Dear colleague,

The mean vibrational energy $E$ of harmonic oscillators diluted in a heat bath obeys one linear equation, $dE/dt=(E_{\rm eq}-E)/\tau$, whatever the shape of the initial distribution. Populations that start as a Boltzmann distribution keep that form while they relax. I derive both statements for you from four premises, express $\tau$ through the rate coefficient of the $1\to0$ transition, and finish with numbers for a model of dilute CO in N₂ at 1000 K.

## Premises and conventions

1. **The oscillator.** The molecule has one harmonic vibration with displacement $q$, reduced mass $\mu$ and angular frequency $\omega$, uncoupled from its rotation. Its levels are $n=0,1,2,\dots$, and I count energy from the lowest, so that level $n$ has energy $n\hbar\omega$.

2. **The bath.** The collision partners have constant number density $N$. Every degree of freedom other than this vibration, including the internal states of the partners, stays in thermal equilibrium at a constant temperature $T$. The oscillators are dilute, and collisions between two of them are left out.

3. **The kinetics.** Levels change through uncorrelated binary collisions, which are brief compared with the time between them and with the relaxation time. Radiation and reaction are left out. The ensemble is uniform and is described by level populations $P_n(t)$ with $\sum_nP_n=1$. I consider solutions for which $\sum_n n^2P_n$ converges uniformly on finite time intervals.

4. **The coupling.** The interaction of a colliding pair is linear in the displacement, $V=V_0(X)+qF(X)$, where $X$ stands for all the other coordinates of the pair. The term $V_0$ is kept to all orders, and $qF$ is treated in first order.

The mean quantum number and the mean energy per oscillator are

$$\bar n=\sum_{n=0}^\infty nP_n,\qquad E=\hbar\omega\,\bar n .$$

A rate coefficient $k_{n\to m}$ has the dimension of volume per time, and $Nk_{n\to m}$ is the probability per unit time that an oscillator in level $n$ goes to level $m$. With $k_B$ for Boltzmann's constant, I abbreviate

$$k_{10}=k_{1\to0},\qquad \gamma=Nk_{10},\qquad x=e^{-\hbar\omega/k_BT}.$$

## The rate coefficients

Place one pair in a volume $\Omega$ large enough for its spectrum to be treated as continuous. Let $|\alpha\rangle$ be the eigenstates of the motion in $X$, with $V_0$ included, and let $e_\alpha$ be their energies. By premise 1 these states do not depend on $n$. By premise 2 they are occupied with normalized weights $w_\alpha\propto e^{-e_\alpha/k_BT}$.

Fermi's golden rule gives the transition rate for this pair to first order in the amplitude. The volume holds $N\Omega$ partners, so the rate coefficient is $\Omega$ times the rate for one pair. Because the perturbation $qF$ is a product, its matrix element factorizes:

$$k_{n\to m}=|\langle m|q|n\rangle|^2\,S\big((n-m)\hbar\omega\big),\tag{1}$$

$$S(\varepsilon)=\frac{2\pi\Omega}{\hbar}\sum_{\alpha,\beta}w_\alpha\,|\langle\beta|F|\alpha\rangle|^2\,\delta(e_\beta-e_\alpha-\varepsilon).$$

Here $\varepsilon$ is the energy that the vibration gives to the other motions.

In terms of ladder operators, $q=q_0(a+a^\dagger)$ with $q_0^2=\hbar/2\mu\omega$. Since $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$, the nonzero squared matrix elements are

$$|\langle n-1|q|n\rangle|^2=nq_0^2,\qquad |\langle n+1|q|n\rangle|^2=(n+1)q_0^2 .\tag{2}$$

An inelastic collision therefore changes $n$ by one unit. The levels are equally spaced, so every downward step contains the same factor $S(\hbar\omega)$, and every upward step contains the same factor $S(-\hbar\omega)$. In particular, $k_{10}=q_0^2S(\hbar\omega)$.

To relate the two factors, write out $S(-\varepsilon)$ and exchange the labels $\alpha$ and $\beta$. The squared matrix element is unchanged because $F$ is Hermitian. The delta function now requires $e_\beta=e_\alpha+\varepsilon$, and the weight in the sum becomes $w_\beta=w_\alpha e^{-\varepsilon/k_BT}$. Hence

$$S(-\varepsilon)=e^{-\varepsilon/k_BT}S(\varepsilon).\tag{3}$$

Inserting (2) and (3) into (1) gives all the rate coefficients in terms of one:

$$k_{n\to n-1}=n\,k_{10},\qquad k_{n\to n+1}=(n+1)\,x\,k_{10}.\tag{4}$$

They satisfy detailed balance, $k_{n\to n+1}=x\,k_{n+1\to n}$. The interaction potential enters everything that follows through the single number $k_{10}(T)$.

## The master equation and its equilibrium

By premise 3, level $n$ gains population from its two neighbours and loses population to them at the rates (4):

$$\frac{dP_n}{dt}=\gamma\Big[(n+1)P_{n+1}+x\,nP_{n-1}-nP_n-x(n+1)P_n\Big].\tag{5}$$

Define the net upward current from level $n$ to level $n+1$ as

$$J_n=\gamma\,(n+1)\,(xP_n-P_{n+1}),\qquad J_{-1}=0 .\tag{6}$$

The second and third terms of (5) make up $J_{n-1}$, and the first and fourth make up $-J_n$. Thus

$$\frac{dP_n}{dt}=J_{n-1}-J_n .\tag{7}$$

Summing (7) from $n=0$ to $M$ leaves $-J_M$, which tends to zero as $M\to\infty$ by the convergence condition in premise 3. The normalization is conserved.

In a stationary state, (7) makes all the currents equal, and $J_{-1}=0$ then makes them all zero. By (6), $P_{n+1}=xP_n$. The geometric series and its derivative, $\sum_nx^n=1/(1-x)$ and $\sum_nnx^n=x/(1-x)^2$, give

$$P_n^{\rm eq}=(1-x)x^n,\qquad n_{\rm eq}=\frac{x}{1-x},\qquad E_{\rm eq}(T)=\frac{\hbar\omega}{e^{\hbar\omega/k_BT}-1}.\tag{8}$$

The stationary state is therefore unique, and it is the Boltzmann distribution at the bath temperature.

## The energy equation

Multiply (7) by $n$, sum up to $M$, and shift the index in the first term:

$$\frac{d}{dt}\sum_{n=0}^{M}nP_n=\sum_{n=0}^{M-1}(n+1)J_n-\sum_{n=0}^{M}nJ_n=\sum_{n=0}^{M-1}J_n-MJ_M .$$

The last term contains $M^2P_M$ and $M^2P_{M+1}$ at leading order, so premise 3 makes it vanish as $M\to\infty$. For the remaining sum use (6), together with $\sum_n(n+1)P_n=\bar n+1$ and $\sum_n(n+1)P_{n+1}=\bar n$:

$$\frac{d\bar n}{dt}=\gamma\big[x(\bar n+1)-\bar n\big]=\gamma(1-x)\left[\frac{x}{1-x}-\bar n\right].\tag{9}$$

No higher moment appears, because both rates in (4) are linear in $n$. The fraction in the last bracket is $n_{\rm eq}$. Multiplying by $\hbar\omega$ gives the relaxation equation:

$$\boxed{\;\frac{dE}{dt}=\frac{E_{\rm eq}(T)-E}{\tau},\qquad \frac1\tau=Nk_{10}\left(1-e^{-\hbar\omega/k_BT}\right)\;}\tag{10}$$

It follows from (5) with no assumption about the shape of the distribution and no expansion about equilibrium. At constant $N$ and $T$ its solution is

$$E(t)=E_{\rm eq}+\big[E(0)-E_{\rm eq}\big]e^{-t/\tau}.\tag{11}$$

You can read the origin of the factor $1-x$ from (9). Downward steps remove quanta at the rate $\gamma\bar n$, while upward steps supply them at the rate $\gamma x+\gamma x\bar n$. The part of the supply that is proportional to $\bar n$ cancels a fraction $x$ of the loss.

For $\hbar\omega/k_BT\to\infty$ the product $\gamma\tau$ tends to 1. For small $\hbar\omega/k_BT$, expanding the exponential gives $\gamma\tau\simeq k_BT/\hbar\omega$. If the bath is an ideal gas at pressure $p$, then $N=p/k_BT$, and you obtain the rate coefficient from a measured energy relaxation time as

$$k_{10}=\frac{k_BT}{p\,\tau\,(1-x)} .\tag{12}$$

## The whole distribution

To find the individual populations, introduce the generating function

$$G(z,t)=\sum_{n=0}^\infty P_n(t)\,z^n,\qquad 0\le z\le1 .$$

Its values on this interval determine all the coefficients $P_n$. Multiplying (7) by $z^n$ and summing gives $\partial_tG=(z-1)\sum_nJ_nz^n$. The two sums required by (6) are

$$\sum_n(n+1)P_nz^n=G+z\,\partial_zG,\qquad \sum_n(n+1)P_{n+1}z^n=\partial_zG .$$

Therefore

$$\frac{\partial G}{\partial t}=\gamma(z-1)\left[(xz-1)\frac{\partial G}{\partial z}+xG\right].$$

Now put $s=1-z$ and $g(s,t)=G(1-s,t)$. With $\gamma(1-x)=1/\tau$ and $\gamma x=n_{\rm eq}/\tau$, the equation becomes

$$\tau\frac{\partial g}{\partial t}+s(1+n_{\rm eq}s)\frac{\partial g}{\partial s}=-n_{\rm eq}s\,g .\tag{13}$$

This is a linear equation of first order, and the method of characteristics reduces it to the pair

$$\tau\frac{ds}{dt}=s(1+n_{\rm eq}s),\qquad \tau\frac{dg}{dt}=-n_{\rm eq}s\,g .$$

The first member says that $1/s+n_{\rm eq}$ decays as $e^{-t/\tau}$. Define

$$u=e^{-t/\tau},\qquad \nu=n_{\rm eq}(1-u).$$

The characteristic that reaches $s$ at time $t$ started at the point $s_0$ for which $1/s+n_{\rm eq}=u\,(1/s_0+n_{\rm eq})$, that is, at

$$s_0=\frac{us}{1+\nu s}.$$

The two members together show that $(1+n_{\rm eq}s)\,g$ is constant along a characteristic, because the two terms in its time derivative cancel. Moreover, $1+n_{\rm eq}s_0=(1+n_{\rm eq}s)/(1+\nu s)$. With $g_0(s)=g(s,0)$ we arrive at

$$g(s,t)=\frac{1}{1+\nu s}\;g_0\!\left(\frac{us}{1+\nu s}\right).\tag{14}$$

For $s$ between 0 and 1, the starting point $s_0$ lies in the same interval. The initial populations thus fix the solution uniquely.

Let $n_0$ be the initial value of $\bar n$. Since $\bar n=-\partial_sg$ at $s=0$, equation (14) gives

$$\bar n(t)=\nu+n_0u=n_{\rm eq}+(n_0-n_{\rm eq})\,e^{-t/\tau},\tag{15}$$

in agreement with (11).

## A Boltzmann distribution stays Boltzmann

A Boltzmann distribution at a vibrational temperature $T_v$ is $P_n=(1-y)y^n$ with $y=e^{-\hbar\omega/k_BT_v}$. Its mean is $\bar n=y/(1-y)$, and its generating function is

$$g=\frac{1-y}{1-y(1-s)}=\frac{1}{1+\bar ns}.$$

Suppose that you prepare such a distribution, so that $g_0=1/(1+n_0s)$. Equation (14) then gives

$$g(s,t)=\frac{1}{1+\nu s+n_0us}=\frac{1}{1+\bar n(t)\,s}.$$

This is again the generating function of a Boltzmann distribution, now with the mean (15). At every later time, therefore,

$$P_n(t)=\frac{\bar n(t)^n}{[1+\bar n(t)]^{n+1}},\qquad T_v(t)=\frac{\hbar\omega}{k_B\ln[1+1/\bar n(t)]}.\tag{16}$$

You can confirm this directly. For $P_n=(1-y)y^n$, the currents (6) give

$$J_{n-1}-J_n=\gamma(1-y)(x-y)\big[ny^{n-1}-(n+1)y^n\big].$$

The square bracket equals $\partial P_n/\partial y$, so the infinitely many equations (7) all reduce to the single equation $dy/dt=\gamma(1-y)(x-y)$.

An exponential decay of the energy does not, however, show that the distribution is Boltzmann. If all the oscillators start in level 1, then $g_0=1-s$ and $\bar n=\nu+u$. Evaluating (14) at $s=1$ gives the population of the lowest level:

$$P_0=\frac{1+\nu-u}{(1+\nu)^2}=\frac{1}{1+\bar n}\left[1-\frac{u^2}{(1+\nu)^2}\right].$$

At every finite time this lies below the Boltzmann value $1/(1+\bar n)$ for the same energy, although the energy follows (11). The relative difference vanishes at late times as $e^{-2t/\tau}$.

## Numbers for a model of CO in N₂

Take a model process gas that obeys premises 1 to 4, with dilute CO as the oscillator and N₂ as an ideal-gas bath at $T$ = 1000 K and $p$ = 100 kPa. Premise 2 holds the vibration of N₂ at the bath temperature too, and $k_{10}$ counts every $1\to0$ transition, whichever motion receives the energy.

I assume a vibrational wavenumber $\omega/2\pi c$ = 2150 cm⁻¹, where $c$ is the speed of light, and I assume a rate coefficient $k_{10}$ = 1.0 × 10⁻¹⁶ cm³/s. Both are round model parameters, so the results below belong to the model and are not data on the real mixture.

The quantum is $\hbar\omega$ = 267 meV, or $\hbar\omega/k_B$ = 3093 K, which gives $x$ = 0.0453. The bath density is $N$ = 7.24 × 10¹⁸ cm⁻³, and so $\gamma$ = 724 s⁻¹. Equations (8) and (10) then yield

- an equilibrium energy $E_{\rm eq}$ = 12.7 meV;
- a relaxation time $\tau$ = 1.45 ms, which exceeds $1/\gamma$ by 4.8 %.

Let the oscillators start in a Boltzmann distribution at $T_v(0)$ = 3000 K, for which $n_0$ = 0.554. Equations (15) and (16) give the following course.

| $t/\tau$ | $E$ (meV) | $T_v$ (K) | $P_0$ | $P_1$ | $P_2$ |
|---|---|---|---|---|---|
| 0 | 148 | 3000 | 0.643 | 0.229 | 0.0818 |
| 1/2 | 94.6 | 2309 | 0.738 | 0.193 | 0.0506 |
| 1 | 62.4 | 1860 | 0.810 | 0.154 | 0.0291 |
| 2 | 30.9 | 1367 | 0.896 | 0.0932 | 0.00969 |
| 4 | 15.1 | 1058 | 0.946 | 0.0508 | 0.00273 |
| $\infty$ | 12.7 | 1000 | 0.955 | 0.0433 | 0.00196 |

The excess energy falls to $1/e$ of its initial value at $t=\tau$. The temperature and the populations are nonlinear functions of $\bar n$, and their $1/e$ times follow from inverting (15):

$$t=\tau\ln\frac{n_0-n_{\rm eq}}{\bar n-n_{\rm eq}} .$$

The excess temperature $T_v-T$ has fallen to $1/e$ of its initial value when $T_v$ = 1736 K. This corresponds to $\bar n$ = 0.202 and $t$ = 1.71 ms.

The excess population $P_1-P_1^{\rm eq}$ has done so when $P_1$ = 0.112. Since $P_1=y(1-y)$ and $y<1/2$ throughout this decay, the root to take is $y=(1-\sqrt{1-4P_1})/2$. It gives $\bar n$ = 0.147 and $t$ = 2.35 ms.

Both times are longer than $\tau$. If you put the $1/e$ time of the level-1 population into (12), you would obtain a $k_{10}$ too small by a factor of 1.63 in this example. Convert your populations to $E=\hbar\omega\sum_nnP_n$ first: a plot of $\ln[(E-E_{\rm eq})/\hbar\omega]$ against time is then a straight line of slope $-1/\tau$, and (12) returns $k_{10}$.

Only the energy follows a straight line from the start in the logarithmic plot below, which shows $E-E_{\rm eq}$, $T_v-T$ and $P_1-P_1^{\rm eq}$, each divided by its initial value, for $T_v(0)$ = 3000 K, $T$ = 1000 K and $p$ = 100 kPa. The temperature and the population fall more slowly at first and become parallel to that line only at late times. You can see them cross $1/e$ at 1.71 ms and 2.35 ms respectively, whereas the energy does so at $\tau$ = 1.45 ms.

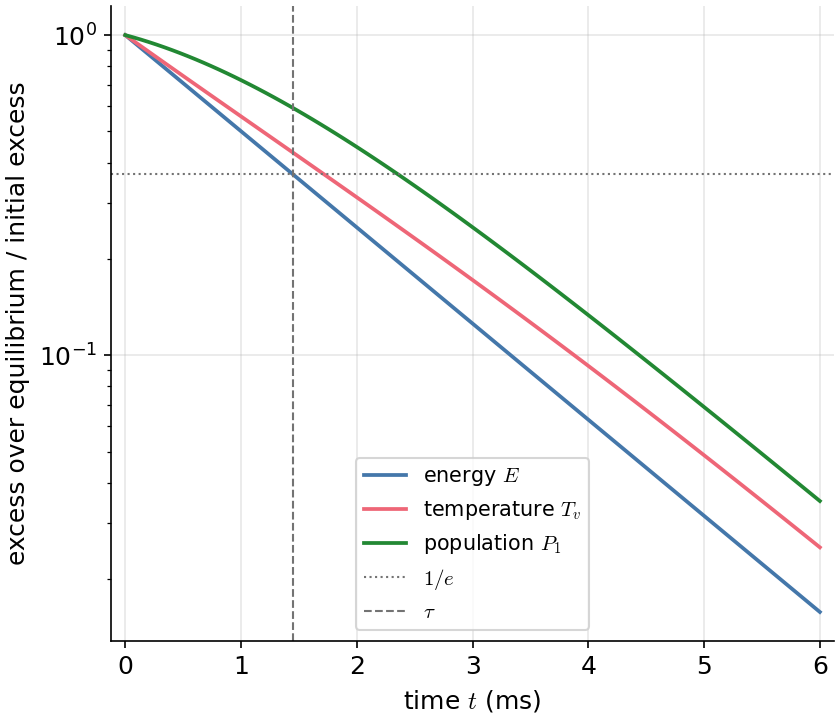

With best wishes